Appendix A. Wall temperature rise during an exothermic chamber clean

Premises and notation

A film of uniform initial thickness h covers a plane liner. The clean starts at time t = 0 and removes the film by an exothermic reaction with a gas. Heat flows normal to the surface, and heats, heat fluxes and heat capacities are counted per unit area of liner unless stated otherwise. The premises are these.

(P1) The film recedes at a constant rate R > 0, independent of temperature. The reaction stops when the film is gone.

(P2) The removal of a unit volume of film releases a constant heat Q > 0, all of which enters the liner. The film itself stores no heat.

(P3) The liner has a single temperature T(t) and a constant areal heat capacity C, in J/(m² K).

(P4) The liner loses the heat flux H(T − T_cool) to a coolant at the fixed temperature T_cool. The cooling coefficient H > 0, in W/(m² K), is constant.

(P5) Any other heat input p(t), such as that from a plasma, is independent of T and of the reaction. The rise θ = T − T₀ is measured from the temperature T₀(t) that the liner would have under the same p(t) without the reaction, and θ(0) = 0.

Problem 1. The heat source

An SiO₂ film containing ρ moles per unit volume is removed by fluorine atoms according to

SiO₂(s) + 4 F(g) → SiF₄(g) + O₂(g).

The reaction releases the heat w per mole of SiO₂. Find Q, the heat flux into the liner, the duration of the clean and the total heat delivered.

Solution. At constant pressure, with reactants and products at the same temperature, w is the negative of the molar reaction enthalpy, so that w > 0 for an exothermic reaction. A unit volume of film holds ρ moles, which gives

Q = ρw.   (A1)

In a time dt a layer of thickness R dt disappears and releases the heat QR dt. The heat flux q, the endpoint time tₑ at which the film is gone, and the total heat are therefore

q = QR,   tₑ = h/R,   q tₑ = Qh.   (A2)

The source is a rectangular pulse of height q and length tₑ. A higher rate makes the pulse higher and shorter and leaves its area Qh unchanged.

Problem 2. The rise at the endpoint

Set up the heat balance of the liner, solve it for the duration of the clean, and find the rise ΔT = θ(tₑ).

Solution. The stored heat changes at the rate of input minus loss. With and without the reaction the balances are

C dT/dt = p + QR − H(T − T_cool),

C dT₀/dt = p − H(T₀ − T_cool).

Subtraction removes both p and T_cool and leaves

C dθ/dt + Hθ = QR   for 0 < t < tₑ.   (A3)

Define the thermal time constant τ = C/H. Multiplication by exp(t/τ)/C turns the left side into the derivative of θ exp(t/τ). Integration from 0 to t with θ(0) = 0 then gives

θ(t) = (Q/C) ∫₀ᵗ R exp[−(t − s)/τ] ds.   (A4)

Heat released at the time s thus contributes at the later time t with the positive weight exp[−(t − s)/τ]. For constant R the integral equals Rτ[1 − exp(−t/τ)], and τ/C = 1/H, so that

θ(t) = (QR/H)[1 − exp(−t/τ)].   (A5)

At the endpoint t/τ = Hh/(CR), and the rise is

ΔT = (QR/H)[1 − exp(−Hh/(CR))].   (A6)

Equation (A6) holds under (P1) to (P5) for any ratio of tₑ to τ.

Problem 3. The adiabatic and the steady limit

(a) Show that ΔT lies below both Qh/C and QR/H, and find how closely it approaches each. (b) Show that the first bound survives when the rate varies during the clean.

Solution. (a) Introduce the duration of the clean in units of τ and the two temperature scales,

x = tₑ/τ = Hh/(CR),   ΔT_ad = Qh/C,   ΔT_st = QR/H.   (A7)

The adiabatic limit ΔT_ad is the rise of a liner that keeps the whole heat Qh. The steady limit ΔT_st is the rise at which the loss Hθ balances the source QR. Since ΔT_st = ΔT_ad/x, equation (A6) takes the two forms ΔT = ΔT_st [1 − exp(−x)] and ΔT = ΔT_ad f(x), where

f(x) = [1 − exp(−x)]/x = ∫₀¹ exp(−xu) du.   (A8)

The integrand falls as x grows, so f decreases strictly, from 1 as x → 0 to 0 as x → ∞. For xu > 0 the integrand lies between 1 − xu and 1, and integration over u gives 1 − x/2 < f(x) < 1. The first form shows that ΔT falls short of ΔT_st by the fraction exp(−x). Together these results read

(1 − x/2) ΔT_ad < ΔT < min(ΔT_ad, ΔT_st).   (A9)

In a short clean, x ≪ 1, the rise falls short of ΔT_ad by a fraction smaller than x/2, and it tends to Qh/C as H → 0 or R → ∞. In a long clean, x ≫ 1, it tends to QR/H, which contains neither h nor C. Because x is proportional to 1/R and f decreases, a faster clean of the same film ends at a higher rise.

The two limits are equal at x = 1. For x ≤ 1 we have f(x) ≥ f(1) = 1 − 1/e, and for x ≥ 1 we have 1 − exp(−x) ≥ 1 − 1/e. The rise is therefore at least the fraction 1 − 1/e of the smaller limit.

(b) Replace (P1) by an arbitrary rate R(s) ≥ 0 whose time integral is at most h. The integrating factor used for (A4) did not require a constant rate, so (A4) holds with R(s) under the integral. Its exponential weight is at most 1, and hence

θ(t) ≤ (Q/C) ∫₀ᵗ R(s) ds ≤ Qh/C.   (A10)

This includes a rate that increases with the liner temperature: the resulting history R(s) is still non-negative and removes no more than the thickness h.

Problem 4. Endpoint, cooling and repeated cleans

(a) Find θ after the endpoint and the change of its slope at tₑ. (b) Account for the heat Qh. (c) Find the peak rise when identical cleans start at intervals P ≥ tₑ.

Solution. (a) For t > tₑ the right side of (A3) is zero. The heat flux is finite, so θ is continuous at tₑ, and

θ(t) = ΔT exp[−(t − tₑ)/τ].   (A11)

The rise increases up to tₑ by (A5) and decreases afterwards by (A11), so ΔT is its maximum. The slope just before the endpoint is (QR/C) exp(−x). Just after the endpoint it is −ΔT/τ = −(QR/C)[1 − exp(−x)]. The difference is

(dθ/dt)after − (dθ/dt)before = −QR/C.   (A12)

The endpoint is thus marked by a kink whose size is independent of H and h. If p(t) is continuous at tₑ, then T₀ has a continuous slope there, and the liner temperature T shows the same kink.

(b) By (A5), the reaction heat passed to the coolant during the clean is the integral of Hθ from 0 to tₑ,

QR {tₑ − τ[1 − exp(−x)]} = Qh[1 − f(x)].

By (A11), the heat passed on afterwards is HτΔT = CΔT = Qh f(x). The two parts add up to Qh. The factor f(x) is therefore the fraction of the reaction heat that is still in the liner at the endpoint.

(c) Let θ be zero before the first clean, and count any heat of redeposition in p(t). Equation (A3) is linear, so the responses to successive cleans add. At the end of a given clean, the clean that ended m periods earlier contributes ΔT exp(−mP/τ) by (A11). The sum over m = 0, 1, 2, … is a geometric series, and after many cleans the peak approaches

ΔT_per = ΔT/[1 − exp(−P/τ)].   (A13)

For P = tₑ this equals ΔT_st, which exceeds ΔT_ad when x < 1. The bound Qh/C thus belongs to a single clean that starts from θ = 0.

Problem 5. The highest rate within a temperature budget

The rise in a single clean is not to exceed a given value ΔT_max > 0. Find the highest admissible rate.

Solution. If ΔT_max ≥ ΔT_ad, every rate is admissible by (A9). Otherwise put β = ΔT_ad/ΔT_max > 1. The condition is f(x) ≤ 1/β. Since f decreases strictly from 1 to 0, this is equivalent to x ≥ x*, where x* is the single positive root of f(x) = 1/β.

Multiplication by βx brings the equation to the form x − β = −β exp(−x). A further multiplication by exp(x − β) gives

(x − β) exp(x − β) = −β exp(−β).

The right side lies between −1/e and 0. In that interval the equation y exp(y) = −β exp(−β) has two real solutions. One is y = −β, which corresponds to the root x = 0 introduced by the multiplication by x. The other lies between −1 and 0 and is given by the principal branch W₀ of the Lambert function. Hence

x* = β + W₀(−β exp(−β)),   R_max = Hh/(Cx*).   (A14)

The shortest admissible clean lasts τx*.

Problem 6. A thick wall with an anodic layer

Replace (P3) by the following premise.

(P3′) The wall is a metal slab occupying 0 < z < L, with constant thermal conductivity k and constant heat capacity c per unit volume, so that C = cL. Its front face z = 0 carries an anodic layer of thickness d and conductivity kₐ, treated as a thermal resistance rₐ = d/kₐ that stores no heat. The film lies on this layer. The cooling law (P4) acts at the back face z = L.

Let ⟨θ⟩ be the rise averaged over the slab, and let θₛ be the rise of the outer surface of the anodic layer. Bound both at the endpoint in terms of the value ΔT given by (A6). Endpoint values are limits as t approaches tₑ from below.

Solution. The film and the anodic layer store no heat, so the flux q reaches the metal unchanged and θₛ = θ(0,t) + q rₐ. With Fourier's law j = −k ∂θ/∂z for the heat flux, the rise during the clean obeys

c ∂θ/∂t = −∂j/∂z,   j(0,t) = q,   j(L,t) = Hθ(L,t),   θ(z,0) = 0.   (A15)

By the comparison principle for the heat equation, a solution with this back-face condition remains non-negative if its initial values and the flux entering at z = 0 are non-negative. Hence θ ≥ 0. For any δ > 0 the difference θ(z,t + δ) − θ(z,t) solves the same problem with zero entering flux and the initial values θ(z,δ) ≥ 0. It is therefore non-negative too, and ∂θ/∂t ≥ 0 throughout the clean.

It follows from (A15) that j does not increase with z. Since j starts at q and ends at Hθ(L,t) ≥ 0, it satisfies 0 ≤ j ≤ q. Integration of j/k from z to L and from 0 to z gives

0 ≤ θ(z,t) − θ(L,t) ≤ q(L − z)/k,   0 ≤ θ(0,t) − θ(z,t) ≤ qz/k.

On averaging over z, both ⟨θ⟩ − θ(L,t) and θ(0,t) − ⟨θ⟩ are found to lie between 0 and qL/(2k).

Integration of (A15) over the slab gives C d⟨θ⟩/dt = q − Hθ(L,t). The loss term is non-negative, so ⟨θ⟩ ≤ qt/C, and the mean rise obeys the adiabatic limit. Adding H⟨θ⟩ to both sides gives

C d⟨θ⟩/dt + H⟨θ⟩ = q + H[⟨θ⟩ − θ(L,t)].   (A16)

This is (A3) with a source that lies between q and q(1 + B/2), where B = HL/k is the Biot number of the slab. The weight in (A4) is positive, so bounds on the source carry over to the solution. At the endpoint

ΔT ≤ ⟨θ⟩ ≤ (1 + B/2) ΔT,   ⟨θ⟩ ≤ ΔT_ad.   (A17)

Adding the difference θ(0,t) − ⟨θ⟩ and the drop q rₐ across the anodic layer yields

ΔT + q rₐ ≤ θₛ ≤ (1 + B/2) ΔT + q[rₐ + L/(2k)].   (A18)

By (A6), q/ΔT = H/[1 − exp(−x)], so the relative excess of the surface rise satisfies

0 ≤ (θₛ − ΔT)/ΔT ≤ B/2 + (H rₐ + B/2)/[1 − exp(−x)].   (A19)

Equation (A6) therefore gives the mean rise of the thick wall to within the fraction B/2, whatever the rate, and the surface rise to within the fraction on the right of (A19). The lower bound in (A18) grows without limit as R increases. The adiabatic limit, which bounds the mean, is thus exceeded at the surface in a sufficiently fast clean.

Problem 7. The temperature profile in the thick wall

Solve (A15) as a series, bound the error of keeping its first term, and recover (A5) for a slab of high conductivity.

Solution. Put ξ = z/L, Φ = kt/(cL²) and θ = (qL/k) v(ξ,Φ). Then

∂v/∂Φ = ∂²v/∂ξ²,   −∂v/∂ξ = 1 at ξ = 0,   −∂v/∂ξ = Bv at ξ = 1,

with v = 0 at Φ = 0. The steady solution is 1/B + 1 − ξ. The deviation from it has zero slope at ξ = 0 and is a sum of modes cos(λξ) exp(−λ²Φ). The condition at ξ = 1 requires λ tan λ = B, which has one root λₙ in each interval nπ < λ < nπ + π/2, for n = 0, 1, 2, … By Sturm–Liouville theory the functions cos(λₙξ) are orthogonal and complete on 0 < ξ < 1. Write

v = 1/B + 1 − ξ − Σₙ aₙ cos(λₙξ) exp(−λₙ²Φ).

The initial condition makes the aₙ the expansion coefficients of the steady solution. For a root λ, the relation B = λ tan λ gives

∫₀¹ (1/B + 1 − ξ) cos(λξ) dξ = (sin λ)/(Bλ) + (1 − cos λ)/λ² = 1/λ²,

and the norm is ∫₀¹ cos²(λξ) dξ = (2λ + sin 2λ)/(4λ). Their ratio is

aₙ = 4/[λₙ(2λₙ + sin 2λₙ)].   (A20)

Setting ξ = 0 for the surface and averaging over ξ for the mean, we obtain

θₛ = q rₐ + (qL/k)[1/B + 1 − Σₙ aₙ exp(−λₙ²Φ)],   (A21)

⟨θ⟩ = (qL/k)[1/B + 1/2 − Σₙ aₙ ((sin λₙ)/λₙ) exp(−λₙ²Φ)].   (A22)

All aₙ are positive because sin 2λₙ > 0. The bracket in (A21) is therefore a concave function of Φ, and it vanishes at Φ = 0, so its ratio to Φ decreases. With q = Qh/tₑ it follows that, for a given film, the endpoint value of θₛ increases with R.

For n ≥ 1 we have λₙ > nπ, aₙ < 2/(nπ)² and |sin λₙ|/λₙ < 1. The sum of 2/(nπ)² over n ≥ 1 is 1/3. Keeping the term n = 0 and dropping the rest thus changes either (A21) or (A22) by less than

ε = (qL/(3k)) exp(−π²Φ).   (A23)

Now let k → ∞ at fixed C, H and t. Then B → 0, λ₀²/B → 1, Ba₀ → 1 and ε → 0. Since qL/k = Bq/H and BΦ = t/τ, equation (A22) tends to (q/H)[1 − exp(−t/τ)], which is (A5).

Problem 8. SiO₂ on a thick anodised chamber wall

An SiO₂ film of thickness h = 6 µm is removed from a thick anodised wall at R = 20 nm/s. The following round values are assumed parameters of a model system, and all results below are the model's.

Film: ρ = 35000 mol/m³ and w = 1000 kJ/mol.
Metal: L = 20 mm, c = 2.5 × 10⁶ J/(m³ K) and k = 150 W/(m K).
Anodic layer: d = 50 µm and kₐ = 1 W/(m K).
Cooling: H = 200 W/(m² K).

(a) Find the endpoint rise and its two limits, the kink at the endpoint, and the peak rise for cleans repeated every P = 900 s. (b) Find the mean and surface rises of the thick wall at this rate and at 5, 60 and 200 nm/s. (c) Find the highest rate for a budget of ΔT_max = 3 K in a single clean, applied first to (A6) and then to the surface.

Solution. (a) Equations (A1) and (A2) give Q = 3.50 × 10¹⁰ J/m³, a heat flux q = 700 W/m² and an endpoint time tₑ = 300 s. The total heat is Qh = 2.10 × 10⁵ J/m². The wall has C = cL = 50000 J/(m² K) and τ = 250 s, so that x = 1.20. The two limits are ΔT_ad = 4.20 K and ΔT_st = 3.50 K, and (A6) gives

ΔT = 2.45 K.

At the endpoint the wall still holds the fraction f(x) = 0.582 of the reaction heat. The slope of the rise changes there from 0.00422 K/s to −0.00978 K/s, a drop of QR/C = 0.0140 K/s in accordance with (A12). For repeated cleans, (A13) gives a peak rise of 2.51 K.

(b) The Biot number is B = 0.0267, and the anodic layer has rₐ = 5.00 × 10⁻⁵ m² K/W. By (A17), the mean rise exceeds ΔT by at most 1.33 % at any rate. At 20 nm/s, (A18) places the surface rise between 2.48 K and 2.56 K, and (A19) limits its excess over ΔT to 4.7 %.

The first root of λ tan λ = B is λ₀ = 0.1626, with a₀ = 38.17. The error bound (A23) at the endpoint increases with R and is therefore largest for the fastest clean. That clean has Φ = 4.50 and ε = 1.6 × 10⁻²⁰ K, which is below the last printed digit of the table. The term n = 0 of (A21) and (A22) gives the following endpoint values, listed beside ΔT from (A6).

R (nm/s)    tₑ (s)    x    ΔT (K)    ⟨θ⟩ (K)    θₛ (K)
5    1200    4.80    0.868    0.879    0.899
20    300    1.20    2.446    2.467    2.544
60    100    0.40    3.462    3.482    3.696
200    30    0.12    3.958    3.977    4.654

Every row satisfies (A17) and (A18). The surface rise exceeds ΔT by 4.0 % at 20 nm/s and by 18 % at 200 nm/s. In all four rows ΔT and ⟨θ⟩ stay below the adiabatic limit of 4.20 K, whereas θₛ passes it in the last row.

The endpoint rise is plotted against the rate R for h = 6 µm and H = 200 W/(m² K), with the other parameters of the model wall unchanged. The curve of ΔT follows the steady limit QR/H in slow cleans and levels off below ΔT_ad = 4.20 K in fast ones, the two limits meeting at x = 1, where R = 24 nm/s. The mean ⟨θ⟩ nearly coincides with ΔT throughout, while the surface rise θₛ separates from both and climbs past the adiabatic limit.

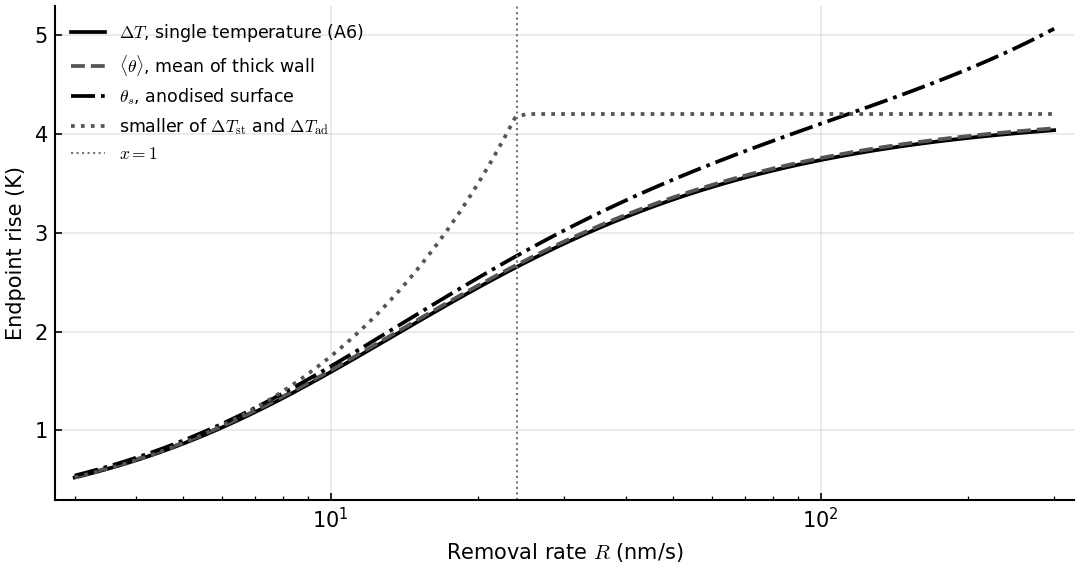

(c) The budget lies below ΔT_ad, with β = 1.40. Equation (A14) gives x* = 0.715 and R_max = 33.5 nm/s, so the clean must last at least 179 s if the budget applies to (A6).

If the budget applies to the surface, the condition is θₛ = ΔT_max, with q = QR and Φ = kh/(cL²R) inserted in (A21). By Problem 7 the endpoint value of θₛ increases with R, so the root is unique and is the highest admissible rate. Numerical solution gives the lower limit-setting rate R = 29.3 nm/s. The anodised surface of the model wall thus reaches the endpoint within the budget of 3 K if the removal of the SiO₂ film takes at least 204 s.